\section*{Site-dependent removal rates and the square-root roughness law}

\textbf{Problem.} Sequential layer sputtering gives the rms roughness $\sigma_0=\sqrt{az}$ at mean eroded depth $z$, with layer spacing $a$. Locate the assumption that all exposed atoms are removed with equal probability, derive the first correction when it is dropped, and evaluate it for Si(001) with $a=0.136$~nm and $z=10$~nm.

\subsection*{(a) Where the assumption enters}

Model the solid as an infinite square lattice of statistically equivalent atomic columns, initially flat and without surface transport. Atoms leave the column tops one at a time. Column $i$ has lost $n_i$ layers and loses the next at rate $w_i$. With brackets denoting ensemble averages, define $N=\langle n_i\rangle=z/a$, $V=\langle n_i^2\rangle-N^2$ and $\sigma=a\sqrt V$. A removal raises $n_i$ by $1$ and $n_i^2$ by $2n_i+1$, so
\begin{equation}
\frac{dN}{dt}=\langle w_i\rangle,\qquad
\frac{dV}{dt}=\langle w_i\rangle+2\bigl(\langle n_iw_i\rangle-N\langle w_i\rangle\bigr).
\label{eq:moments}
\end{equation}
Equal probability means $w_i=\Gamma$, a constant, and this removes the covariance in parentheses. The columns are then independent Poisson processes with $V=N=\Gamma t$, giving $\sigma_0=\sqrt{az}$.

\subsection*{(b) First correction}

Let protruding atoms leave faster and recessed atoms more slowly:
\begin{equation}
w_i=\Gamma\Bigl[1+\varepsilon\sum_j\operatorname{sgn}(n_j-n_i)\Bigr].
\end{equation}
The sum covers the four nearest neighbours, $\operatorname{sgn}0=0$, and the assumed model parameter satisfies $0\le\varepsilon<1/4$, keeping all rates positive.

Reflection symmetry makes neighbours $i$ and $j$ interchangeable. Hence the mean of each sign vanishes, $N=\Gamma t$ still holds, and
\begin{equation}
2\langle n_i\operatorname{sgn}(n_j-n_i)\rangle=-\langle|\Delta|\rangle,\qquad \Delta=n_i-n_j.
\end{equation}
Equation~\eqref{eq:moments} becomes
\begin{equation}
\frac{dV}{dN}=1-4\varepsilon\langle|\Delta|\rangle.
\label{eq:growth}
\end{equation}

To first order in $\varepsilon$ at fixed $N$, evaluate $\langle|\Delta|\rangle$ at $\varepsilon=0$. Then $\Delta$ is the difference of two independent Poisson variables, and for integer $k\ge0$
\begin{equation}
P(\Delta=\pm k)=e^{-2N}\sum_{n=0}^\infty\frac{N^{2n+k}}{n!\,(n+k)!}=e^{-2N}I_k(2N),
\end{equation}
where $I_k$ is the modified Bessel function. The recurrence $kI_k(2N)=N[I_{k-1}(2N)-I_{k+1}(2N)]$ makes the sum over $k$ telescope:
\begin{equation}
\langle|\Delta|\rangle_0=2Ne^{-2N}\bigl[I_0(2N)+I_1(2N)\bigr].
\end{equation}
Integrating \eqref{eq:growth} from $V(0)=0$ gives $V=N-4\varepsilon G(N)+O(\varepsilon^2)$, with
\begin{equation}
G(N)=\frac{N}{3}e^{-2N}\bigl[4NI_0(2N)+(4N-1)I_1(2N)\bigr],
\end{equation}
as differentiation confirms. Taking the square root,
\begin{equation}
\boxed{\sigma=\sqrt{az}\,\Bigl[1-2\varepsilon\frac{G(N)}{N}+O(\varepsilon^2)\Bigr].}
\label{eq:result}
\end{equation}
For $N\gg1$, $e^{-2N}I_{0,1}(2N)\simeq(4\pi N)^{-1/2}$, so the first-order relative change is
\begin{equation}
\frac{\sigma-\sigma_0}{\sigma_0}\simeq-\frac{8\varepsilon}{3}\sqrt{\frac{z}{\pi a}}.
\label{eq:large}
\end{equation}
This term is small when $\varepsilon\sqrt{z/a}\ll1$.

The higher orders can be bounded. Equation~\eqref{eq:growth} gives $V\le N$, and the triangle and Cauchy--Schwarz inequalities give $\langle|\Delta|\rangle\le2\sqrt V\le2\sqrt N$. Integrating \eqref{eq:growth} with this bound yields, throughout the allowed range of $\varepsilon$,
\begin{equation}
1-\frac{16}{3}\varepsilon\sqrt N\le\frac{\sigma^2}{az}\le1.
\label{eq:bound}
\end{equation}

\subsection*{(c) Size of the correction}

The given depth and spacing correspond to $N=73.5$ layers, so $\sigma_0=1.17$~nm and $G(N)/N=6.43$. Take an assumed $\varepsilon=0.005$, for which local rates differ from $\Gamma$ by at most 2.0\,\%.

Equation~\eqref{eq:result} lowers the roughness by 6.43\,\% to $\sigma=1.09$~nm; the large-$N$ form \eqref{eq:large} gives a reduction of 6.45\,\%. With all orders included, \eqref{eq:bound} confines $\sigma$ between 1.02 and 1.17~nm. These values belong to the column model with the Si(001) spacing and the assumed $\varepsilon$.

The first-order relative change in roughness exceeds the largest relative change in rate, because the bias in \eqref{eq:growth} is multiplied by the mean height difference between neighbours, which at $\varepsilon=0$ has grown to 9.67 layers.

The first-order reduction in roughness overtakes the largest rate change, $4\varepsilon$, at a depth of only about 1 nm and keeps growing as $\sqrt z$. The plot shows $1-\sigma/\sigma_0$ against $z$ for $a=0.136$ nm and $\varepsilon=0.005$. The large-$N$ form \eqref{eq:large} overestimates the first-order result \eqref{eq:result} at small depths but joins it after a few layers, and both stay below the largest reduction allowed by \eqref{eq:bound}.

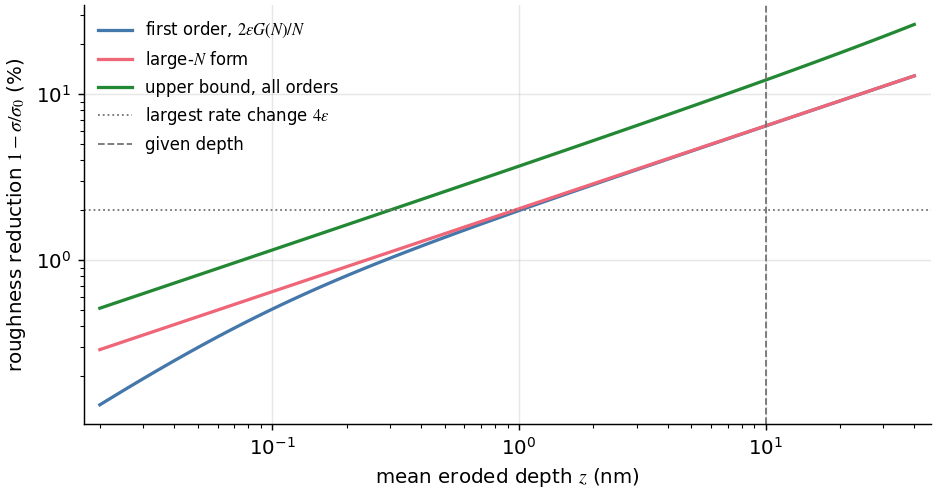

